# Zeta potential and Debye length from Henry's mobility formula

## Model and conventions

A sphere of radius $a$ in a uniform field $\mathcal E$ along $z$ moves with velocity $U=\mu\mathcal E$ relative to the distant liquid, which defines the mobility $\mu$. We use SI units and model PMMA spheres in dodecane by four premises.

- Each sphere is isolated, rigid, insulating and impermeable to ions. Its no-slip surface has a uniform equilibrium potential $\zeta$ relative to the bulk.
- The liquid is incompressible, Newtonian and in steady Stokes flow without gravity, at $T$ = 298 K. It has an assumed viscosity $\eta$ = 1.4 mPa s and a permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ with an assumed $\varepsilon_r$ = 2.0. The inferred values therefore belong to this model.
- The ions form an ideal solution of point charges $\pm q$, where $q$ is the elementary charge. Each species has bulk number density $n$, and the Debye length $\kappa^{-1}$ follows from $\kappa^2=2nq^2/(\varepsilon k_BT)$.
- We work to first order in $\mathcal E$ and in $q\zeta/k_BT$.

## Forward problem

Let $s=r/a$ and $x=\kappa a$, and measure $\theta$ from the $z$ axis. The linearised Poisson–Boltzmann equation gives the equilibrium potential and charge density

$$\psi=\frac{\zeta}{s}\,e^{-x(s-1)},\qquad \rho=-\varepsilon\kappa^2\psi .$$

By neutrality the sphere carries the charge $Q=-\int\rho\,dV$.

At zeroth order in $\zeta$, the field shifts the electrochemical potentials of the ions by $\pm q\phi$. Ion conservation makes $\phi$ harmonic, and impermeability requires $\partial_r\phi=0$ at the surface, so

$$\phi=-\mathcal E a\left(s+\frac{1}{2s^2}\right)\cos\theta .$$

The field-induced electric potential is $\phi+\chi$, where the screened part obeys $\nabla^2\chi=\kappa^2\chi$. Together with $\psi$, this part produces the force density $\varepsilon\kappa^2\nabla(\psi\chi)$, which a pressure balances. The combined stress is divergence-free and decays exponentially, so $\chi$ drives no flow and exerts no net force on the sphere.

The remaining body force on the liquid is $-\rho\nabla\phi$. At the surface, $-\nabla\phi$ is tangential with $z$ component $\tfrac32\mathcal E\sin^2\theta$. Its surface average is $\mathcal E$, so the sphere feels the direct force $Q\mathcal E$. The Lorentz reciprocal theorem for a freely moving sphere then gives

$$6\pi\eta aU=Q\mathcal E-\int\rho\,\nabla\phi\cdot\hat{\mathbf u}\,dV, \tag{1}$$

where $\hat{\mathbf u}$ is the Stokes flow around a sphere translating at unit velocity:

$$\hat u_r=\left(\frac{3}{2s}-\frac{1}{2s^3}\right)\cos\theta,\qquad \hat u_\theta=-\left(\frac{3}{4s}+\frac{1}{4s^3}\right)\sin\theta .$$

The angular average of $-\nabla\phi\cdot\hat{\mathbf u}$ is $\mathcal E\,(s^{-1}-\tfrac14s^{-4}+\tfrac14s^{-6})$. Inserting this and $Q$ into (1) yields Henry's formula,

$$\mu=m f(\kappa a),\qquad m=\frac{2\varepsilon\zeta}{3\eta}, \tag{2}$$

$$f(x)=x^2\int_1^\infty\left(s-1+\frac{1}{4s^3}-\frac{1}{4s^5}\right)e^{-x(s-1)}\,ds .$$

Two integrations by parts give

$$f(x)=\frac32+\int_1^\infty\left(\frac{3}{s^5}-\frac{15}{2s^7}\right)e^{-x(s-1)}\,ds . \tag{3}$$

With $E_k(x)=\int_1^\infty s^{-k}e^{-xs}\,ds$, this is $f=\tfrac32+e^x(3E_5-\tfrac{15}{2}E_7)$. The recurrence $kE_{k+1}=e^{-x}-xE_k$ turns it into

$$f=1+\frac{x^2}{16}-\frac{5x^3}{48}-\frac{x^4}{96}+\frac{x^5}{96}+\left(\frac{x^4}{8}-\frac{x^6}{96}\right)e^xE_1(x).$$

Equation (3) gives the Hückel limit $f(0)=1$ and the Smoluchowski limit $f(\infty)=3/2$. Its derivative is

$$f'(x)=\int_1^\infty(s-1)\left(\frac{15}{2s^7}-\frac{3}{s^5}\right)e^{-x(s-1)}\,ds .$$

This integral vanishes at $x=0$, and its integrand changes sign once, from positive to negative, at $s^2=5/2$. For $x>0$ the exponential favours the positive part, so $f$ rises strictly between the two limits.

## Data

The following values are made for the exercise and rounded as measurements are. Three batches of spheres are suspended in the same liquid, and we take them to share one $\zeta$. The unknowns are $\zeta$ and $\kappa$.

| Batch $i$ | Radius $a_i$ (µm) | Mobility $\mu_i$ (µm² V⁻¹ s⁻¹) |
|---|---|---|
| 1 | 0.50 | −76.2 |
| 2 | 2.5 | −81.1 |
| 3 | 10.0 | −92.9 |

The relative standard errors are $\sigma_\mu$ = 0.5 % for each mobility and $\sigma_a$ = 2 % for each radius, all independent.

## Inversion

The prefactor $m$ cancels from the ratio of the outer batches:

$$R=\frac{\mu_3}{\mu_1}=\frac{f(\kappa a_3)}{f(\kappa a_1)} . \tag{4}$$

The inferred $\kappa$ is thus independent of the assumed $\varepsilon$ and $\eta$. The right side of (4) exceeds 1 and tends to 1 both as $\kappa\to0$ and as $\kappa\to\infty$. Every ratio between 1 and its maximum therefore has at least two solutions.

For our radii the right side has a maximum of 1.323 at $\kappa a_1$ = 1.7, while the data give $R$ = 1.219. Solving (4) numerically on each side of this maximum gives two candidates. For each, $m=\mu_1/f(\kappa a_1)$ fixes $\zeta=3\eta m/(2\varepsilon)$ and predicts the unused mobility, $\mu_2^{\rm pred}=mf(\kappa a_2)$.

| Candidate | $\kappa a_1$ | $\kappa^{-1}$ (µm) | $\zeta$ (mV) | $\mu_2^{\rm pred}$ (µm² V⁻¹ s⁻¹) |
|---|---|---|---|---|
| A | 0.416 | 1.20 | −8.97 | −80.8 |
| B | 7.09 | 0.0705 | −7.49 | −88.3 |

## How the errors carry through

Define the logarithmic slope $g_i=xf'(x)/f(x)$ at $x=\kappa a_i$. To first order in the errors, (2) gives

$$\delta\ln|m|+g_i\,\delta\ln\kappa=d_i,\qquad d_i=\delta\ln|\mu_i|-g_i\,\delta\ln a_i .$$

The $d_i$ are independent, with variances $v_i=\sigma_\mu^2+g_i^2\sigma_a^2$. Solving the equations for batches 1 and 3, with $D=g_3-g_1$, gives

$$\delta\ln\kappa=\frac{d_3-d_1}{D},\qquad \delta\ln|m|=\frac{g_3d_1-g_1d_3}{D}. \tag{5}$$

At fixed $\varepsilon$ and $\eta$, the relative standard errors of $\kappa$ and $\zeta$ are therefore

$$\sigma_\kappa=\frac{\sqrt{v_1+v_3}}{|D|},\qquad \sigma_\zeta=\frac{\sqrt{g_3^2v_1+g_1^2v_3}}{|D|}. \tag{6}$$

The residual $\Delta=\ln(\mu_2/\mu_2^{\rm pred})$ changes by $d_2-\delta\ln|m|-g_2\,\delta\ln\kappa$. Substituting (5) gives its variance,

$$\sigma_\Delta^2=v_2+\frac{(g_3-g_2)^2v_1+(g_2-g_1)^2v_3}{D^2}.$$

## Result

The standardised residual $\Delta/\sigma_\Delta$ is 0.5 for candidate A and -13.4 for candidate B. Batch 2 thus agrees with A within one standard error and rejects B.

How does the middle batch tell the two candidates apart? The figure shows the data and $|\mu|=|m|f(\kappa a)$ against the radius, with $\zeta$ and $\kappa$ held at the values of each candidate. Both curves pass through batches 1 and 3 by construction, but they bend in opposite senses between them, so that at $a_2$ = 2.5 µm A gives 80.8 and B gives 88.3 µm² V⁻¹ s⁻¹, against the measured 81.1 µm² V⁻¹ s⁻¹.

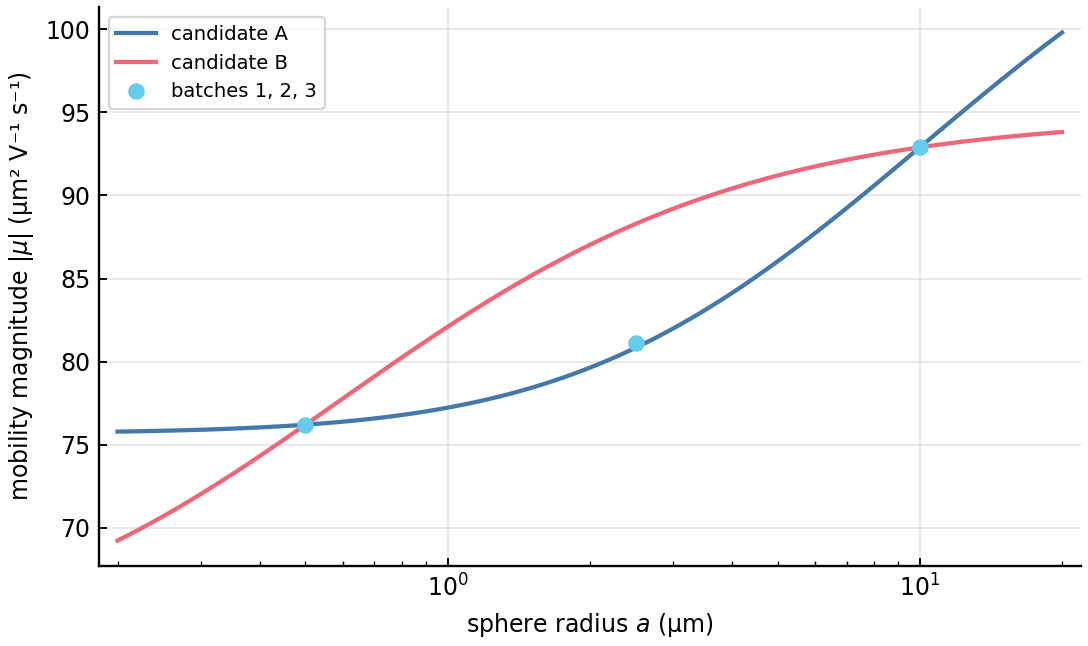

For A, the slopes are $g_1$ = 0.0114, $g_2$ = 0.0730 and $g_3$ = 0.112. Equation (6) gives $\sigma_\kappa$ = 7.4 % and $\sigma_\zeta$ = 0.56 %, so that

- the Debye length is $\kappa^{-1}$ = 1.20 ± 0.09 µm;
- the zeta potential is $\zeta$ = -8.97 ± 0.05 mV;
- the ion density is $n=\varepsilon k_BT\kappa^2/(2q^2)$ = 9.8 × 10¹⁷ m⁻³, with relative error $2\sigma_\kappa$ = 15 %.

These errors are conditional on the premises, including first order in $q|\zeta|/k_BT$, which comes out as 0.35.

The two parameters differ in precision because of the weights in (5). The smallest sphere lies near the Hückel limit, with $f$ = 1.007, and its error enters $\zeta$ with weight $g_3/D$ = 1.11. An error in $\ln R$ enters $\ln\kappa$ multiplied by $1/D$ = 9.97.

Equation (5) also sorts the systematic errors.

- **Field calibration.** A common factor in all mobilities makes $d_1=d_3$. It passes fully into $\zeta$ and leaves $\kappa$ unchanged.
- **Size calibration.** A common factor in all radii makes $d_i$ proportional to $g_i$. It rescales $\kappa^{-1}$ by that factor and leaves $\zeta$ unchanged.
- **Unequal zeta potentials.** A relative difference in $\zeta$ between batches 3 and 1 acts as $d_3-d_1$. A difference of 1 % shifts $\ln\kappa$ by 0.10, which exceeds the statistical error $\sigma_\kappa$.